The Vydrov–Van Voorhis local polarisability

The Vydrov–Van Voorhis model, which underlies the VV09 and VV10 van der Waals density functionals, assigns a polarisability to each volume element of an electron distribution from the density and its gradient at that point. This local polarisability follows from a gapped Drude dielectric and the Clausius–Mossotti relation. It determines the coefficient C₆ of the dispersion energy −C₆/D⁶ between two fragments a distance D apart.

1. Conventions and premises

Hartree atomic units are used: ħ = mₑ = e = 4πε₀ = 1. Lengths are in Bohr radii, a₀ = 0.0529 nm, and energies are in hartrees, Eₕ = 27.2 eV. An angular frequency ω has the same numerical value as the energy ħω. Electrostatics takes the Gaussian form, in which the field E, the polarisation P and the relative permittivity ε are related by εE = E + 4πP. A polarisability is the induced dipole moment divided by the applied field. It has the dimension of a volume, and multiplication by 4πε₀ converts it to SI.

Fields vary in time as exp(−iωt). An imaginary frequency ω = iu with u ≥ 0 therefore describes a field that grows as exp(ut), and u = 0 is the static case. A fragment is an atom, molecule or particle with fixed nuclei. Its ground-state electron density, summed over both spins, is n(r), and the integral of n is the electron number N. The symbol r denotes position, or the distance from the centre in a spherical problem.

The premises are the following.

P1. The applied field is uniform across the fragment and weak enough for linear response. Coulomb forces act instantaneously.

P2. The polarisability of the fragment is a sum of scalar contributions from its volume elements:

α(iu) = ∫ α(r,iu) d³r.   (1)

The local polarisability α(r,iu) is thus a polarisability per unit volume, which is a pure number.

P3. The matter at r is represented by a uniform medium of undamped electron oscillators on a fixed neutralising background. Their number density is n(r) and their natural frequency is ω_g(r).

P4. The local polarisability equals the polarisability per unit volume of a sphere of that medium placed in vacuum.

P5. The energy ħω_g is a kinetic energy of confinement. It is built from ħ, mₑ and the local inverse length k = |∇n|/n, and from no other dimensional quantity.

P6. Two interacting fragments are neutral, have spherically symmetric ground states and are far apart compared with their sizes. Their overlap is left out, and their dipole–dipole coupling is treated to second order.

Premises P2 to P5 are postulates that define the model. The polarisabilities below hold under P1 to P5, and the dispersion coefficients require P6 as well.

2. Permittivity of the gapped Drude medium

Let E be the macroscopic field inside the medium of P3. An electron of charge −1, displaced by x along the field, obeys

d²x/dt² + ω_g² x = −E.   (2)

When E grows as exp(ut), the driven displacement has the same time dependence, so its second derivative is u²x. Equation (2) then gives x = −E/(ω_g² + u²). Each electron carries a dipole −x, so the polarisation is P = −nx = nE/(ω_g² + u²). With the plasma frequency defined by ω_p² = 4πn, the permittivity is

ε(iu) = 1 + 4πP/E = 1 + ω_p²/(ω_g² + u²).   (3)

For ω_g = 0 this is the Drude permittivity of a collisionless metal, which diverges as u → 0. For ω_g > 0 it describes an insulator with static permittivity 1 + ω_p²/ω_g². At real frequencies u² becomes −ω², and the permittivity has its pole at ω = ω_g. The frequency ω_g is accordingly called the gap.

3. From permittivity to local polarisability

Equation (3) gives the response to the internal field, whereas a polarisability refers to the applied field. Premise P4 connects the two. Place a sphere of radius R and permittivity ε in an applied field E₀, and measure the angle θ from the field direction. The solutions of Laplace's equation that are regular at the centre and match the applied field far away are

φ = −E_in r cos θ   inside,
φ = (−E₀ r + p/r²) cos θ   outside,

where E_in is the uniform internal field and p is the induced dipole moment. The potential and the normal component of the electric displacement are continuous at r = R. These two conditions read

E_in = E₀ − p/R³,   εE_in = E₀ + 2p/R³.   (4)

Adding twice the first equation to the second eliminates p. Substituting the result back into the first then gives p:

E_in = 3E₀/(ε + 2),   p = R³E₀ (ε − 1)/(ε + 2).   (5)

Dividing p/E₀ by the volume 4πR³/3 yields the Clausius–Mossotti relation for the polarisability per unit volume:

α(r,iu) = (3/4π) (ε − 1)/(ε + 2).   (6)

Here and below 3/4π means 3/(4π). The radius has cancelled, so no size has to be chosen for the volume element.

Now insert (3). Multiplying the numerator and the denominator by ω_g² + u² gives

(ε − 1)/(ε + 2) = ω_p²/(ω_p² + 3ω_g² + 3u²).

Since (3/4π)ω_p² = 3n, equation (6) becomes

α(r,iu) = n/(ω_p²/3 + ω_g² + u²).   (7)

Each volume element therefore responds as a set of oscillators with a single local frequency ω₀(r):

α(r,iu) = n/(ω₀² + u²),   ω₀² = ω_p²/3 + ω_g².   (8)

The term ω_p²/3 is the restoring force of the polarisation charge on the surface of the sphere. To see this, put p = (4πR³/3)P and P = −nx into the first of equations (4), which gives E_in = E₀ + (4π/3)nx. With this field on its right side, equation (2) becomes d²x/dt² + (ω_g² + ω_p²/3)x = −E₀.

Two properties of (7) hold for any choice of the gap. First, removing non-negative terms from the denominator cannot decrease the fraction, so

0 ≤ α(r,iu) ≤ 3/4π,   α(r,iu) ≤ n/u².   (9)

Second, u²α(r,iu) = nu²/(ω₀² + u²) rises monotonically to n as u grows. By the monotone convergence theorem the limit can be taken inside the integral (1):

u²α(iu) → N   as u → ∞.   (10)

This is the high-frequency limit required by the Thomas–Reiche–Kuhn sum rule.

4. The local gap and the exponential tail

With ω_g = 0 and u = 0, equation (7) gives 3/4π at every point where n > 0, however small n is. The integral (1) would then diverge for an atom, whose density extends to infinity. A finite static polarisability requires a gap in the tail.

Premise P5 fixes the form of that gap by dimensional analysis. In a product of powers of ħ, mₑ and k that has the dimension of a frequency, the time dimension requires one factor of ħ. Cancelling the mass then requires 1/mₑ, and cancelling the length requires k². Hence ω_g = √C ħk²/mₑ, where the positive pure number C is an assumed parameter of the model. In atomic units,

ω_g² = C |∇n/n|⁴.   (11)

The gap vanishes where the density is uniform. It is unchanged when n is multiplied by a constant, so it depends on how fast the density varies and not on its magnitude. Combining (7) and (11) gives the Vydrov–Van Voorhis local polarisability:

α(r,iu) = n/[4πn/3 + C|∇n/n|⁴ + u²].   (12)

To evaluate the gap in a tail, suppose that the density at large r comes from a spherical orbital ψ with binding energy I. Let the potential energy there be −Q/r, with Q a constant. With primes denoting radial derivatives, the Schrödinger equation is

−(1/2)(ψ″ + 2ψ′/r) − (Q/r)ψ = −Iψ.

Insert the leading form ψ ∝ r^ν exp(−γr) and divide by ψ. The left side becomes

−γ²/2 + [γ(ν + 1) − Q]/r − ν(ν + 1)/(2r²).

Matching the constant term to −I gives γ = √(2I), and cancelling the term in 1/r gives ν = Q/γ − 1. The density is proportional to r^(2ν) exp(−2γr) at leading order, so k = |2γ − 2ν/r| tends to 2γ. Then k² tends to 4γ² = 8I, and (11) gives

ω_g → 8√C I   as r → ∞.   (13)

Here √C I means I times the square root of C. For a purely exponential tail, ν = 0, the equality holds at every radius in the tail. The gap is thus proportional to the binding energy, although that energy is not an input to (12).

In the same limit ω_p² tends to zero, so α(r,0) approaches n/(64CI²). This decays exponentially, and (9) bounds the integrand at smaller radii. The static polarisability (1) is therefore finite.

5. From polarisability to the dispersion coefficient

Place two fragments A and B on the z axis, a distance D apart. Let X, Y and Z be the Cartesian components of a fragment's dipole operator. The dipole–dipole coupling of P6 is

V = (X_A X_B + Y_A Y_B − 2 Z_A Z_B)/D³.

Its first-order energy vanishes, because a spherical ground state has no mean dipole moment. Label the excited states of A by j, with excitation energies ω_j and squared transition moments M_j = |⟨j|Z_A|0⟩|². Label those of B by l in the same way, and let sums over states include the continuum.

In second-order perturbation theory, spherical symmetry removes the products of different Cartesian components and makes the three directions equivalent. The three terms of V then contribute with weights 1, 1 and 4, which add to 6. The interaction energy is

U = −C₆/D⁶,   C₆ = 6 Σ_j Σ_l M_j M_l/(ω_j + ω_l).   (14)

Linear response theory expresses the polarisability through the same quantities:

α_A(iu) = Σ_j 2ω_j M_j/(ω_j² + u²).   (15)

An integral links (14) to (15). For positive a and b with a ≠ b, partial fractions give

1/[(a² + u²)(b² + u²)] = [1/(a² + u²) − 1/(b² + u²)]/(b² − a²).

The two terms in the bracket on the right integrate over u ≥ 0 to π/(2a) and π/(2b). Hence

∫₀^∞ du/[(a² + u²)(b² + u²)] = π/[2ab(a + b)],   (16)

and by continuity this holds for a = b too. Multiply (15) by the corresponding sum for B and integrate with (16). Each pair of states contributes 2πM_j M_l/(ω_j + ω_l), and comparison with (14) gives the Casimir–Polder formula:

C₆ = (3/π) ∫₀^∞ α_A(iu) α_B(iu) du.   (17)

The excited states no longer appear, so the model polarisability can be inserted. Use (1) and (8) for each fragment, and let a prime now mark a quantity taken at the point r′ of B. The integrand is non-negative, so the frequency integral can be done first. Equation (16) with a = ω₀ and b = ω₀′ gives

C₆ = (3/2) ∫_A d³r ∫_B d³r′ n n′/[ω₀ω₀′(ω₀ + ω₀′)].   (18)

The dispersion coefficient is now an explicit functional of the two ground-state densities.

Since n = ω₀²α(r,0), the integrand of (18) equals α(r,0)α(r′,0) times ω₀ω₀′/(ω₀ + ω₀′). This last factor increases with each frequency. For two identical fragments in which ω₀ lies between ω_min and ω_max, it therefore lies between ω_min/2 and ω_max/2. Integration gives bounds on an effective frequency ω_eff:

ω_min ≤ ω_eff ≤ ω_max,   ω_eff = 4C₆/[3α(0)²].   (19)

Equation (18) is also the long-range limit of the VV10 functional, whose two-point energy is defined by

U_nl = (1/2) ∫∫ n Φ n′ d³r d³r′,   Φ = −3/[2gg′(g + g′)].

Here g = ω₀s² + κ and g′ = ω₀′s² + κ′, the distance s is |r − r′|, and κ is a positive local function that does not depend on s. At large s the terms in s² dominate g and g′, so s⁶Φ tends to −3/[2ω₀ω₀′(ω₀ + ω₀′)]. Each pair of points with one member in A and one in B occurs twice in the double integral, which cancels the factor 1/2. Replacing s by D, as P6 allows, gives −C₆/D⁶ with the coefficient (18).

6. Uniform spheres

Consider a sphere of radius R with constant density n. Inside it ∇n = 0, so ω_g = 0. To define the gradient at the edge, let the density fall smoothly to zero across a shell of thickness δ.

Whatever the gap is in that shell, the first bound in (9) limits the shell's contribution to α(iu) to (R + δ)³ − R³, which vanishes as δ → 0. The second bound makes the contribution fall at least as fast as 1/u², so the limit δ → 0 can also be taken inside the integral (17).

What remains is the interior, where the integrand of (1) is constant:

α(iu) = (4πR³/3) n/(ω_p²/3 + u²) = R³ω_p²/(ω_p² + 3u²),   α(0) = R³.   (20)

The static value does not depend on the density. It equals the polarisability of a conducting sphere, which is the limit ε → ∞ of p/E₀ in (5).

For two identical spheres ω₀ = ω_p/√3 throughout, so the two bounds in (19) coincide. Then C₆ = (3/4)ω₀α(0)², or

C₆ = (√3/4) ω_p R⁶.   (21)

The model thus reproduces the classical polarisability (5) of a Drude metal sphere at every imaginary frequency, and with it the dispersion coefficient of two such spheres.

7. The hydrogen atom in closed form

For a non-relativistic hydrogen atom with a fixed nucleus, the ground state is ψ₀ = exp(−r)/√π and I = 1/2. The ingredients of (12) are

n = exp(−2r)/π,   ω_p² = 4 exp(−2r),   k = 2,   ω_g² = 16C.

The density is a pure exponential, so the gap has the value 4√C = 8√C I of (13) at every radius. With d³r = 4πr² dr, equation (1) becomes

α(iu) = ∫₀^∞ 4r² exp(−2r) dr/[(4/3)exp(−2r) + 16C + u²].   (22)

Divide the numerator and the denominator by (4/3)exp(−2r), and define

η(u) = ln{4/[3(16C + u²)]}.

The integrand becomes 3r²/[1 + exp(2r − η)]. The substitution y = 2r turns (22) into a complete Fermi–Dirac integral, normalised here as

F_j(η) = (1/j!) ∫₀^∞ y^j dy/[1 + exp(y − η)].

The substitution supplies a factor 1/8 and the normalisation a factor 2, so

α(iu) = (3/4) F₂(η(u)).   (23)

The static value can be separated into simple terms. The Fermi–Dirac integrals satisfy dF₂/dη = F₁ and dF₁/dη = F₀, with F₀(η) = ln(1 + exp η) and F₁(0) = π²/12. The logarithm obeys F₀(η) − F₀(−η) = η. Integrating this relation twice from η = 0 gives, in turn,

F₁(η) + F₁(−η) = η²/2 + π²/6,
F₂(η) − F₂(−η) = η³/6 + π²η/6.

For η > 0, expanding the integrand of F₂(−η) as a geometric series gives F₂(−η) = Σ (−1)^(m+1) exp(−mη)/m³, summed over m = 1, 2, 3, and so on. At u = 0 we have exp(−η) = 12C. For 12C < 1, define the radius r₀ = η(0)/2. Equation (23) then reads

α(0) = r₀³ + (π²/4) r₀ + (3/4) Σ (−1)^(m+1) (12C)^m/m³.   (24)

The static local polarisability is (3/4π)/[1 + exp(2r − 2r₀)], so r₀ is the radius at which it has fallen to half of the upper bound in (9). The first term of (24) is the polarisability (20) of a uniform sphere of that radius. The other two terms are the net effect of the diffuse edge.

For two hydrogen atoms, inserting (23) into (17) gives

C₆ = [27/(16π)] ∫₀^∞ [F₂(η(u))]² du.   (25)

Alternatively, integrating (18) over the angles gives

C₆ = 24 ∫₀^∞ dr ∫₀^∞ dr′ r²r′² exp(−2r − 2r′)/[ω₀ω₀′(ω₀ + ω₀′)],   (26)

with ω₀² = (4/3)exp(−2r) + 16C.

The Schrödinger equation supplies a static polarisability that does not rely on P2 to P5. A field E₀ along z adds the energy E₀r cos θ to the atomic Hamiltonian H₀ = −∇²/2 − 1/r. The first-order change ψ₁ of the wavefunction obeys (H₀ + 1/2)ψ₁ = −E₀r cos θ ψ₀, and substitution confirms the solution ψ₁ = −E₀(r + r²/2) cos θ ψ₀. The second-order energy is ⟨ψ₀|E₀r cos θ|ψ₁⟩. Since cos²θ averages to 1/3, it equals

−(4/3)E₀² ∫₀^∞ (r⁴ + r⁵/2) exp(−2r) dr = −(9/4)E₀².

Equating this to −α(0)E₀²/2 gives the Schrödinger value α(0) = 9/2.

8. Numerical illustration: α(0) and C₆ of hydrogen

Take the assumed value C = 0.0093. The factor in (13) is 8√C = 0.771, so the model gap of the hydrogen atom is 0.386 Eₕ, or 10.5 eV. The local frequency ω₀ falls from 1.22 Eₕ at the nucleus towards this gap in the tail.

At zero frequency η(0) = 2.193, which gives r₀ = 1.096 a₀. The three terms of (24) are, in order, 1.318, 2.705 and 0.083, so the diffuse edge contributes more than the equivalent uniform sphere. The model polarisability is their sum:

α(0) = 4.106 a₀³ = 0.608 Å³.

This is 8.8 percent below the Schrödinger value of 9/2.

Equation (23) gives the following frequency dependence, in atomic units:

u = 0:     α(iu) = 4.11,   u²α(iu) = 0
u = 1/4:   α(iu) = 3.17,   u²α(iu) = 0.198
u = 1/2:   α(iu) = 1.93,   u²α(iu) = 0.481
u = 1:     α(iu) = 0.774,   u²α(iu) = 0.774
u = 4:     α(iu) = 0.0613,   u²α(iu) = 0.981

The product u²α(iu) rises towards the electron number N = 1, as (10) requires.

The distance r from the nucleus is varied in the plot, which shows the local polarisability (12) of hydrogen for C = 0.0093 at u = 0, 1/4, 1/2 and 1. The static curve starts below the bound 3/4π of (9), passes through half of that bound at r₀ = 1.096 a₀ and ends in the exponential tail of the diffuse edge. Raising u lowers the response at every radius, and by the largest factor in the tail, where the local frequency ω₀ is smallest.

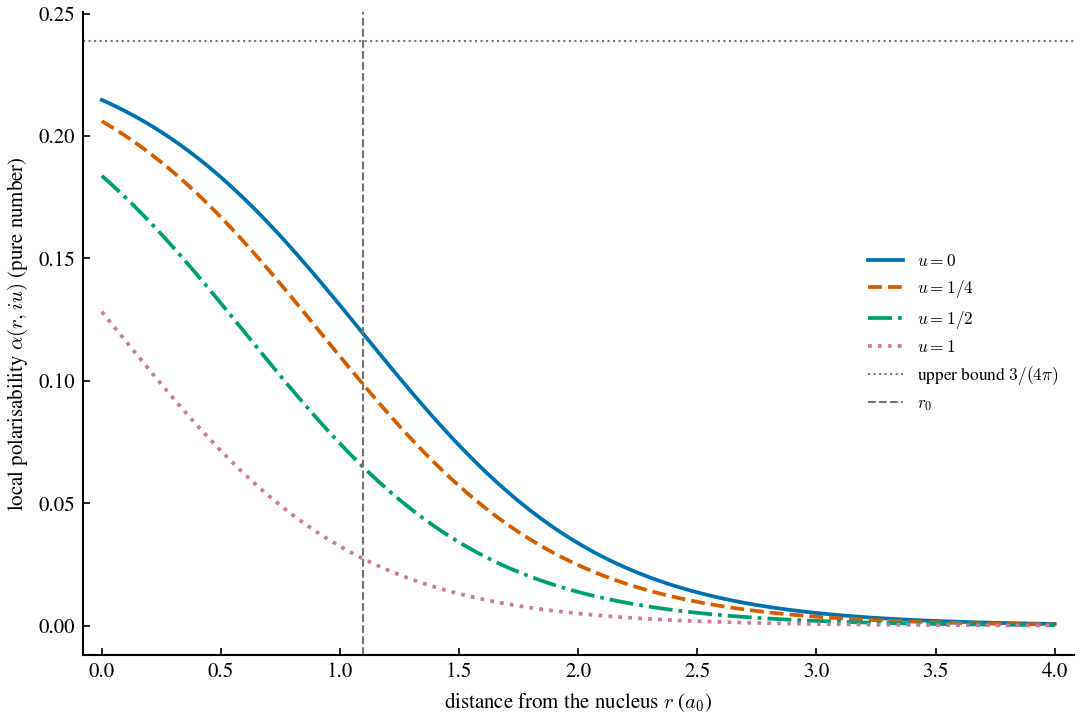

Numerical integration of (25) over frequency gives the model's dispersion coefficient for two hydrogen atoms:

C₆ = 5.942 Eₕa₀⁶ = 3.55 eV Å⁶.

The double radial integral (26) gives the same value, 5.942 Eₕa₀⁶. The effective frequency is ω_eff = 0.470 Eₕ, which lies between the gap and the value of ω₀ at the nucleus, in agreement with (19). At a separation D = 1 nm, the model's dispersion energy −C₆/D⁶ for the pair is −0.00355 meV.